# Coverage equations on a reacting row, and why they do not close

## The model and its symbols

Take a model silicon surface whose adsorption sites form long rows. Each site is vacant (V), holds a hydrogen atom (A) or holds a chlorine atom (B). The following events and their constant rates are assumptions of the model:

| Event | Rate |
|---|---|
| V becomes A (H atom adsorbs) | $p$ per vacant site |
| A becomes V (H atom desorbs) | $d$ per A |
| V becomes B (Cl atom adsorbs) | $q$ per vacant site |
| B becomes V (Cl atom desorbs) | $r$ per B |
| adjacent A and B leave together as HCl, both sites become V | $k$ per adjacent AB pair |

Atoms do not hop. Each site has $z$ neighbours, and a row has $z=2$. Keeping $z$ as a letter shows where each factor comes from. The lattice is finite and periodic, so a row is closed into a ring, with at least four sites.

Three conventions fix the meaning of the averages.

- $\theta_A,\theta_B,\theta_V$ are the probabilities that a chosen site is A, B or V. They add up to 1.
- $[AB]$ is the probability that a chosen site is A **and** one chosen neighbour is B. It is neither a number of pairs nor a sum over neighbours.
- $[BAB]$ is the probability that a chosen site is A, one chosen neighbour is B and a second, different neighbour is B. If $z>2$, it is averaged over the $z-1$ choices of the second neighbour. $[ABA]$ and $[BAA]$ are read in the same way, with the middle letter at the middle site.

The lattice has symmetries that carry any directed neighbour pair into any other. On a ring these are rotations and reflections. The initial probabilities share these symmetries, and since the rates do too, the probabilities keep them at all later times. Hence $[AB]=[BA]$, and no site label is needed on an average.

The result to be derived is

$$\frac{d\theta_A}{dt}=p\,\theta_V-d\,\theta_A-zk[AB],\tag{1}$$

$$\left.\frac{d[AB]}{dt}\right|_{\text{reaction}}=-k[AB]-(z-1)k\big([BAB]+[ABA]\big).\tag{2}$$

**Pause and predict.** Why does (1) carry the factor $z$, while the first term of (2) does not?

*Answer.* An A can react with any of its $z$ neighbours, and each is B with joint probability $[AB]$. In (2) the pair is already chosen, and it contains one bond.

## First derivation: average an observable over the master equation

Let $\sigma$ denote a configuration of the whole lattice, $P(\sigma)$ its probability and $w(\sigma\to\sigma')$ the rate of the event that turns $\sigma$ into $\sigma'$. The master equation is

$$\frac{dP(\sigma)}{dt}=\sum_{\sigma'}\big[w(\sigma'\to\sigma)P(\sigma')-w(\sigma\to\sigma')P(\sigma)\big].$$

Multiply by an observable $f(\sigma)$ and sum over $\sigma$. The sums are finite, so the names $\sigma$ and $\sigma'$ may be exchanged in the gain term. This gives

$$\frac{d\langle f\rangle}{dt}=\Big\langle\sum_{\sigma'}w(\sigma\to\sigma')\,\big[f(\sigma')-f(\sigma)\big]\Big\rangle.\tag{3}$$

In words: for each possible event, multiply its rate by the change it makes in $f$, add up, and average.

### Step 1: one site

Let $a_i=1$ if site $i$ holds A, and $a_i=0$ otherwise. Define $b_i$ and $v_i$ likewise for B and V. Then $\langle a_i\rangle=\theta_A$.

**Pause and predict.** Which events change $a_i$, and by how much?

*Answer.* There are three kinds.

- Adsorption of A at $i$ has rate $p\,v_i$ and changes $a_i$ by $+1$.
- Desorption of A from $i$ has rate $d\,a_i$ and changes $a_i$ by $-1$.
- Reaction of an A at $i$ with a B at neighbour $j$ has rate $k\,a_ib_j$ and changes $a_i$ by $-1$.

Adsorption of B at $i$ turns V into B and leaves $a_i=0$. Equation (3) becomes

$$\frac{d\langle a_i\rangle}{dt}=p\langle v_i\rangle-d\langle a_i\rangle-k\sum_{j\ \text{next to}\ i}\langle a_ib_j\rangle .$$

The sum has $z$ equal terms $[AB]$, which gives (1). Exchanging the roles of A and B gives

$$\frac{d\theta_B}{dt}=q\,\theta_V-r\,\theta_B-zk[AB].$$

### Step 2: two neighbouring sites

Now choose $f=a_ib_j$ with $i$ and $j$ adjacent.

**Pause and predict.** List the reactions that destroy this pair before reading on. Can a reaction create one?

*Answer.* Reactions produce vacancies, so none creates an AB pair. Three kinds destroy it:

- A at $i$ reacts with B at $j$: rate $k\,a_ib_j$.
- A at $i$ reacts with a B at another neighbour $l$ of $i$: rate $k\,b_la_i$. The observable changes by $-1$ if $j$ holds B, so the contribution is $-k\,b_la_ib_j$.
- B at $j$ reacts with an A at another neighbour $m$ of $j$: the contribution is $-k\,a_ib_ja_m$.

There are $z-1$ choices of $l$ and $z-1$ choices of $m$. Averaging gives (2).

The single-site events add their own terms. An AB pair appears when A adsorbs beside a B or when B adsorbs beside an A, and it disappears when either atom desorbs. The complete pair equation is therefore

$$\frac{d[AB]}{dt}=p[VB]+q[AV]-(d+r)[AB]-k[AB]-(z-1)k\big([BAB]+[ABA]\big).$$

## Second derivation: differentiate a generating polynomial

This route stores all probabilities in one polynomial and obtains the averages by differentiation.

Give each site $i$ three formal variables, $x_i$ for A, $y_i$ for B and $u_i$ for V. A configuration becomes a product with one variable per site. For example, the pattern A, B, V on sites 1, 2, 3 becomes $x_1y_2u_3$. Let $G$ be the sum of all these products, each multiplied by its probability.

Two properties follow at once.

- Differentiating by $x_i$ keeps the configurations with A at $i$ and removes that factor. Setting all variables to 1 then adds up their probabilities. Thus $\theta_A=\partial_{x_i}G|_1$ and $[AB]=\partial_{x_i}\partial_{y_j}G|_1$.
- Each product has one variable from each site, so two derivatives at the same site give zero.

### Step 1: turn the events into operators

Adsorption of A at $i$ replaces a factor $u_i$ by $x_i$. Probability flows out of the old product and into the new one, so the contribution to $\partial G/\partial t$ is $p\,(x_i-u_i)\,\partial_{u_i}G$.

**Pause and predict.** Write the operator for the reaction of A at $i$ with B at $j$.

*Answer.* The factor $x_iy_j$ is replaced by $u_iu_j$, which gives

$$k\,(u_iu_j-x_iy_j)\,\partial_{x_i}\partial_{y_j}G .$$

The full evolution equation is

$$\frac{\partial G}{\partial t}=\sum_i\Big[\big(p(x_i-u_i)+q(y_i-u_i)\big)\partial_{u_i}+d(u_i-x_i)\partial_{x_i}+r(u_i-y_i)\partial_{y_i}\Big]G+k\sum_{(i,j)}(u_iu_j-x_iy_j)\,\partial_{x_i}\partial_{y_j}G .$$

The last sum runs over directed neighbour pairs, so each bond is visited twice: once with A at its first end and once with A at its second.

Every bracket vanishes when all variables equal 1. A term survives differentiation there only if at least one derivative acts on its bracket.

### Step 2: one derivative gives the coverage

Apply $\partial_{x_i}$ and set all variables to 1. The adsorption bracket $x_i-u_i$ has derivative $+1$ and leaves $p\,\partial_{u_i}G|_1=p\,\theta_V$. The desorption bracket has derivative $-1$ and leaves $-d\,\theta_A$. For each neighbour $j$, the reaction bracket has derivative $-y_j$, which becomes $-1$ and leaves $-k[AB]$. Adding the $z$ neighbours reproduces (1).

### Step 3: two derivatives give the pair

Apply $\partial_{x_i}\partial_{y_j}$ to the reaction terms.

**Pause and predict.** Which brackets contain $x_i$ or $y_j$?

*Answer.* There are three groups.

- The bracket $u_iu_j-x_iy_j$ contains both. Its companion $\partial_{x_i}\partial_{y_j}G$ contains neither variable, because one derivative has already been taken at each site. Both new derivatives must act on the bracket, and the result is $-k[AB]$.
- The bracket $u_iu_l-x_iy_l$, with $l\neq j$, contains $x_i$. The derivative by $x_i$ acts on the bracket and the derivative by $y_j$ acts on $G$. The result is $-k\,\partial_{y_l}\partial_{x_i}\partial_{y_j}G|_1$, a triplet with A in the middle.
- The bracket $u_mu_j-x_my_j$, with $m\neq i$, contains $y_j$. It leaves $-k\,\partial_{x_i}\partial_{y_j}\partial_{x_m}G|_1$, a triplet with B in the middle.

Summing over the $z-1$ choices of $l$ and of $m$ reproduces (2). The product rule has generated the third site.

## Why the hierarchy is open

Equation (1) needs a pair, and (2) needs triplets. For a larger cluster, a reaction across its edge involves one site outside, so its equation can contain clusters with one more site.

**Pause and predict.** Could $[AB]$ nevertheless be a hidden function of the coverages?

*Answer.* No. Compare two full rows with $\theta_A=\theta_B=1/2$. If the sites are filled independently, $[AB]=1/4$. If the row has an even number of sites and alternates ABAB…, with both alternations equally likely, $[AB]=1/2$. The coverages agree, but the reaction terms in (1) are $-k/2$ and $-k$.

There is a simple sufficient condition for closure at the first level: all events are single-site, with constant rates independent of the neighbours. The change of a one-site observable then involves that site alone. In the present model this means $k=0$, and the coverage equations form a closed linear set with $\theta_V=1-\theta_A-\theta_B$.

## Two closures

**Site closure.** Assume that neighbouring sites are independent:

$$[AB]=\theta_A\theta_B .$$

The reaction term in (1) becomes $-zk\theta_A\theta_B$.

**Pair closure.** Assume instead that, once the middle site is known, its two neighbours are independent. Given a middle A, each neighbour is B with probability $[AB]/\theta_A$. Hence

$$[BAB]=\theta_A\left(\frac{[AB]}{\theta_A}\right)^2=\frac{[AB]^2}{\theta_A},\qquad [ABA]=\frac{[AB]^2}{\theta_B}.$$

With adsorption present, the pair equation also contains $[AV]=\theta_A-[AA]-[AB]$ and $[VB]=\theta_B-[BB]-[AB]$. An AA pair is lost by reaction when either of its atoms meets an outside B, so

$$\frac{d[AA]}{dt}=2p[AV]-2d[AA]-2(z-1)k[BAA],\qquad [BAA]\approx\frac{[AB][AA]}{\theta_A}.$$

Exchanging A with B, $p$ with $q$ and $d$ with $r$ gives the equation for $[BB]$. The five unknowns $\theta_A,\theta_B,[AA],[AB],[BB]$ then have five equations.

## Worked case: a row that can be solved at every level

Switch off adsorption and desorption, and let the ring grow without bound. Fill the sites independently with $\theta_A=\theta_B=\theta_0$ at $t=0$. Let $E_n$ be the probability that $n$ chosen consecutive sites form an alternating string. The model is symmetric under exchange of A and B, so it does not matter which letter comes first. Thus $E_1=\theta_A$, $E_2=[AB]$ and $E_3=[BAB]=[ABA]$.

**Pause and predict.** Extend (2) from two sites to $n$ sites.

*Answer.* The string has $n-1$ inner bonds and two ends that can react outwards:

$$\frac{dE_n}{dt}=-(n-1)kE_n-2kE_{n+1}.$$

Set $E_n=e^{-(n-1)kt}F_n$ and $s=1-e^{-kt}$. The inner-bond term cancels, leaving $dF_n/ds=-2F_{n+1}$. Repeated differentiation gives the Taylor series

$$F_n=\sum_{m=0}^{\infty}\frac{(-2s)^m}{m!}\,\theta_0^{\,n+m}=\theta_0^{\,n}e^{-2\theta_0 s}.$$

The series converges to $F_n$: since $E_n\le 1$, the values $F_{n+m}$ up to time $t$ are at most $e^{(n+m-1)kt}$, and the factorial in the remainder outgrows this power. Therefore

$$\theta_A(t)=\theta_0\exp\!\big[-2\theta_0(1-e^{-kt})\big],\qquad [AB]=\theta_0e^{-kt}\,\theta_A(t).$$

Now test the closures. Site closure turns (1) into $d\theta_A/dt=-2k\theta_A^2$, with solution $\theta_0/(1+2k\theta_0t)$, which tends to zero. The solution of the full hierarchy tends to $\theta_0e^{-2\theta_0}$, because atoms without a reactive neighbour remain.

Pair closure does better here. The solution obeys $E_3=E_2^2/E_1$ at all times, so it also solves the pair-closed equations. For this initial state and these events, pair closure gives the true coverage.

For a starting coverage of 0.4 for each species, an assumed rate constant of 0.5 s$^{-1}$ and a time of 4 s, the model gives:

| Quantity | Value |
|---|---|
| $\theta_A$ from the full hierarchy, and from pair closure | 0.200 |
| $\theta_A$ from site closure | 0.154 |
| $[AB]$ from the full hierarchy | 0.0108 |
| $\theta_A$ left at long times | 0.180 |

**Check yourself.** Why is the site-closure coverage the smaller one in this table?

*Answer.* In the full solution, $[AB]/\theta_A^2=\exp[-kt+2\theta_0(1-e^{-kt})]$. For $2\theta_0\le 1$ the exponent is negative at $t>0$, since $1-e^{-kt}<kt$. There are fewer AB pairs than independence would give at the same coverage, so site closure overestimates the reaction rate.

The plot below shows $\theta_A$ against time for $\theta_0=$ 0.4 and $k=$ 0.5 s$^{-1}$, from the full hierarchy and from site closure. The two curves start together, but the full solution levels off at $\theta_0e^{-2\theta_0}$, while the site-closure curve falls through this value and keeps decreasing towards zero.

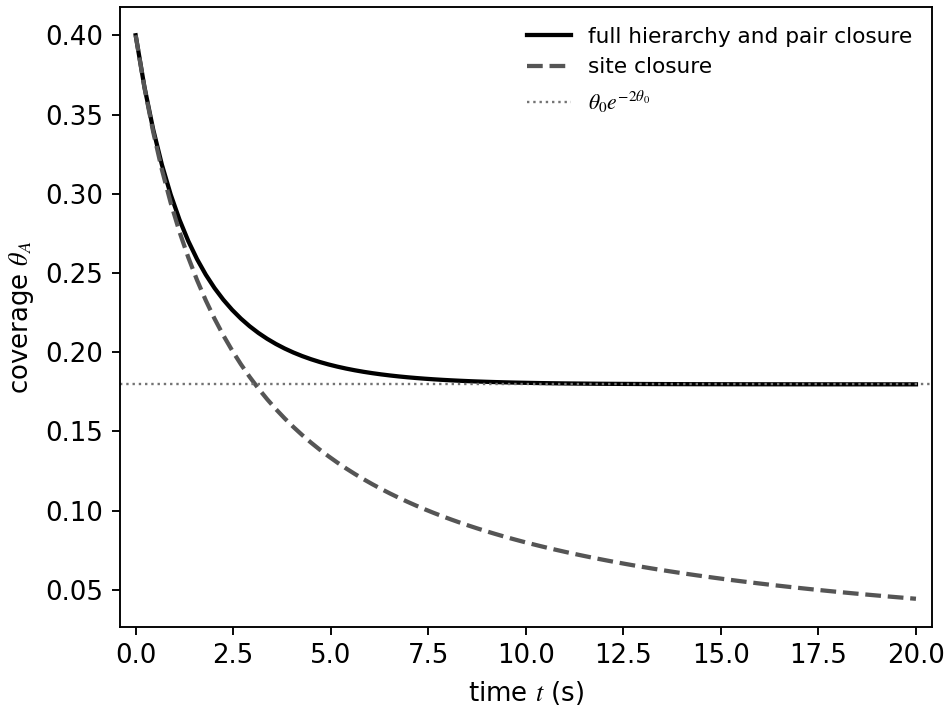

## What each route assumes

**Both routes** assume events with constant rates that depend on the present configuration and not on its past, a finite lattice, and at most one atom per site. Both use the lattice symmetry at the end, to replace sums over neighbours by $z$ or $z-1$ equal or averaged terms. Neither assumes a steady state or independence between sites. Independence enters with the closures.

**The observable route** rests on the master equation and on exchanging names in a finite double sum. Its balance (3) holds for any rates $w(\sigma\to\sigma')$ on a finite set of configurations. If the rates depended on neighbours, (3) would stand, but the averages in (1) and (2) would change.

**The polynomial route** rests on a bookkeeping rule: each event replaces one product of variables by another. It uses single occupancy explicitly, because this makes repeated derivatives at one site vanish. It also uses the fact that each event is identified by the states of one or two sites, which gives operators with one or two derivatives.